Dear colleague,

The Debye integral puts the axial intensity maximum of your projection lens at the geometrical focus. The problem below finds when that integral holds, and how far the maximum moves when the finite distance of the pupil is kept.

\section*{Problem}

A lens working at $\lambda=193\,\mathrm{nm}$ sends a uniform, aberration-free converging wave into a medium of refractive index 1. The wavefront in the exit pupil is a spherical cap of radius $f=500\,\mathrm{mm}$, centred on the geometrical focus, with rim radius $a=100\,\mathrm{mm}$. Treat the field as a scalar with time factor $e^{-i\omega t}$ and value $Ae^{-ikf}/f$ on the cap, where $k=2\pi/\lambda$. Take the field $U$ beyond the cap to be the Huygens--Fresnel integral with unit inclination factor, and the intensity to be $I=|U|^2$.

(a) Find the intensity on the axis. (b) Find the condition for the Debye integral to hold, and its error for this lens. (c) Find the shift of the axial maximum. (d) Find the shift when an iris reduces the rim radius to $1\,\mathrm{mm}$ at the same $f$.

\section*{Solution}

Define the aperture half-angle $\alpha$, an aperture factor $g$ and the Fresnel number $N$ by
\begin{equation}
\sin\alpha=\frac{a}{f},\qquad g=\cos^2\frac{\alpha}{2},\qquad N=\frac{a^2}{\lambda f}.
\end{equation}
Since $\sin^2\alpha=2g(1-\cos\alpha)$, we have $k(1-\cos\alpha)=\pi N/(gf)$. For your lens $\sin\alpha=0.200$, $g=0.9899$ and
\begin{equation}
N=\frac{(100\,\mathrm{mm})^2}{(193\,\mathrm{nm})(500\,\mathrm{mm})}=1.036 \times 10^{5}.
\end{equation}

\textbf{(a) Axial intensity.} Measure $z$ from the geometrical focus, positive away from the pupil, with $z>-f$. A point of the cap at polar angle $\theta$ lies at a distance $s$ from the axial point $z$, where $s^2=f^2+z^2+2fz\cos\theta$. With the area element $2\pi f^2\sin\theta\,d\theta$ and the Huygens--Fresnel prefactor $-i/\lambda$,
\begin{equation}\label{eq:hf}
U(z)=-ikAf\,e^{-ikf}\int_0^\alpha\frac{e^{iks}}{s}\sin\theta\,d\theta .
\end{equation}
At fixed $z$, $s\,ds=-fz\sin\theta\,d\theta$. Writing $s_e$ for the value of $s$ at the rim, we obtain
\begin{equation}
U(z)=-\frac{Ae^{-ikf}}{z}\left[e^{ik(f+z)}-e^{iks_e}\right].
\end{equation}
Because $(f+z)^2-s_e^2=2fz(1-\cos\alpha)$, half the phase difference of the two terms is $k(f+z-s_e)/2=w\xi$, with
\begin{equation}
\xi=\frac{kz(1-\cos\alpha)}{2}=\frac{\pi N}{2g}\,\frac{z}{f},\qquad w=\frac{2f}{f+z+s_e}.
\end{equation}
In terms of the intensity at the geometrical focus, $I_0=k^2|A|^2(1-\cos\alpha)^2$, the result is
\begin{equation}\label{eq:axial}
\frac{I}{I_0}=\frac{\sin^2(w\xi)}{\xi^2}.
\end{equation}

\textbf{(b) Validity of the Debye integral.} For $|z|\ll f$,
\begin{equation}
s=f+z\cos\theta+\frac{z^2\sin^2\theta}{2f}+\dots
\end{equation}
The Debye integral follows from \eqref{eq:hf} by keeping the first two terms in the phase and the first in the denominator:
\begin{equation}
U_D=-ikA\int_0^\alpha e^{ikz\cos\theta}\sin\theta\,d\theta,\qquad \frac{I_D}{I_0}=\frac{\sin^2\xi}{\xi^2}.
\end{equation}
This intensity is even in $z$. Its central lobe ends at $\xi=\pm\pi$, that is at $z=\pm z_0$ with $z_0=2gf/N=9.55\,\mu\mathrm{m}$. There the discarded phase at the rim and the largest discarded relative change of amplitude are, to leading order,
\begin{equation}
\frac{kz_0^2\sin^2\alpha}{2f}=\frac{4\pi g^2}{N}=1.19 \times 10^{-4}\,\mathrm{rad},\qquad \frac{z_0}{f}=\frac{2g}{N}=1.91 \times 10^{-5}.
\end{equation}
Since $g$ lies between $1/2$ and 1, requiring both to be small across the central lobe is the condition
\begin{equation}
N\gg1,
\end{equation}
which your lens meets.

To find the error in intensity, insert $s_e=f+z\cos\alpha+\dots$ into $w$. This gives $w=1-gz/f+\dots=1-\epsilon\xi+\dots$, with $\epsilon=2g^2/(\pi N)$. At fixed $\xi$, equation \eqref{eq:axial} becomes
\begin{equation}\label{eq:error}
\frac{I}{I_0}=\frac{\sin^2\xi}{\xi^2}-\epsilon\sin2\xi+O(N^{-2}).
\end{equation}
To this order the largest error of the Debye intensity in the central lobe is $\epsilon I_0=6.02 \times 10^{-6}\,I_0$. The correction is odd in $z$ and raises the intensity just on the pupil side of the focus.

\textbf{(c) Focal shift.} Equation \eqref{eq:axial} gives $I\le I_0/\xi^2$, while $I=I_0$ at the focus, so the highest maximum lies in $|\xi|\le1$. For large $N$ it is close to the Debye maximum at $\xi=0$, where \eqref{eq:error} expands to
\begin{equation}
\frac{I}{I_0}=1-2\epsilon\xi-\frac{\xi^2}{3}+\dots
\end{equation}
The derivative vanishes at $\xi=-3\epsilon$. Converting back with $z=2gf\xi/(\pi N)$ gives the leading shift for $N\gg1$:
\begin{equation}\label{eq:shift}
\frac{\Delta z}{f}=-\frac{12g^3}{\pi^2N^2}\;\longrightarrow\;-\frac{12}{\pi^2N^2}\qquad(\alpha\ll1).
\end{equation}
The negative sign means that the maximum moves towards the pupil. For your lens the low-aperture form gives
\begin{equation}
\Delta z=-\frac{12\times500\,\mathrm{mm}}{\pi^2\,(1.036 \times 10^{5})^2}=-0.0566\,\mathrm{nm},
\end{equation}
and the factor $g^3=0.970$ changes this to $\Delta z=-0.0549\,\mathrm{nm}$. As a fraction of the half-length of the central lobe, the shift is $|\Delta z|/z_0=6g^2/(\pi^2N)=5.75 \times 10^{-6}$.

\textbf{(d) With the iris.} At low aperture and fixed $\lambda$ and $f$, the shift \eqref{eq:shift} grows as $a^{-4}$ when the iris closes. For $a=1\,\mathrm{mm}$ the Fresnel number is $N=10.4$, the Debye half-length is $z_0=96.5\,\mathrm{mm}$, and \eqref{eq:shift} gives $\Delta z=-5.66\,\mathrm{mm}$. Maximising \eqref{eq:axial} numerically gives $-5.52\,\mathrm{mm}$, so the leading term overstates the size of the shift by $2.5\,\%$. In this scalar model you would therefore find the brightest axial point $5.52\,\mathrm{mm}$ in front of the geometrical focus with the iris, and $0.0549\,\mathrm{nm}$ in front of it with the full pupil.

The axial position $z$ runs through the focus in the figure, which compares \eqref{eq:axial} with the Debye intensity for the iris, at $a=1\,\mathrm{mm}$, $f=500\,\mathrm{mm}$ and $\lambda=193\,\mathrm{nm}$ ($N=10.4$). The Debye curve is even in $z$, with its first zeros at $\pm96.5\,\mathrm{mm}$. The Huygens--Fresnel curve peaks slightly above $I_0$ at $z=-5.52\,\mathrm{mm}$, and its central lobe falls more steeply towards the pupil than away from it.

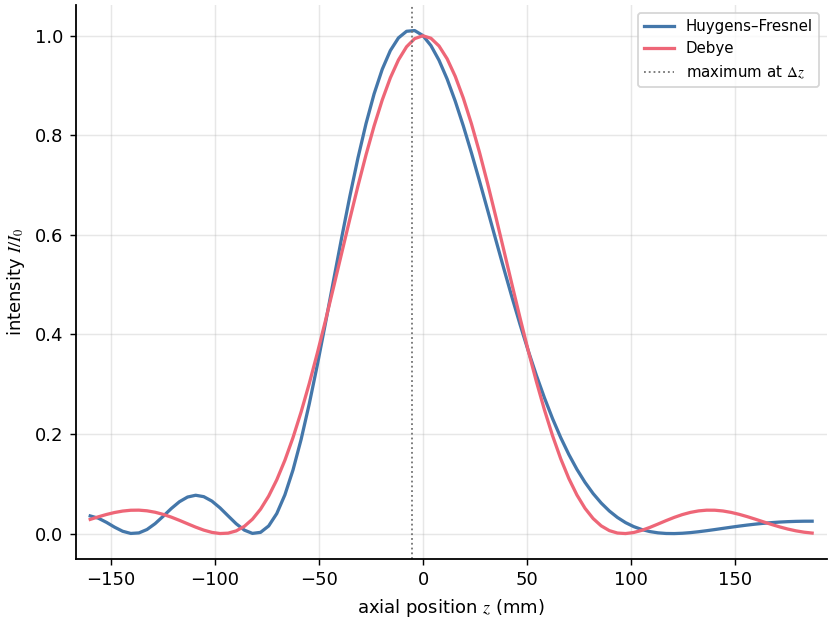

With best regards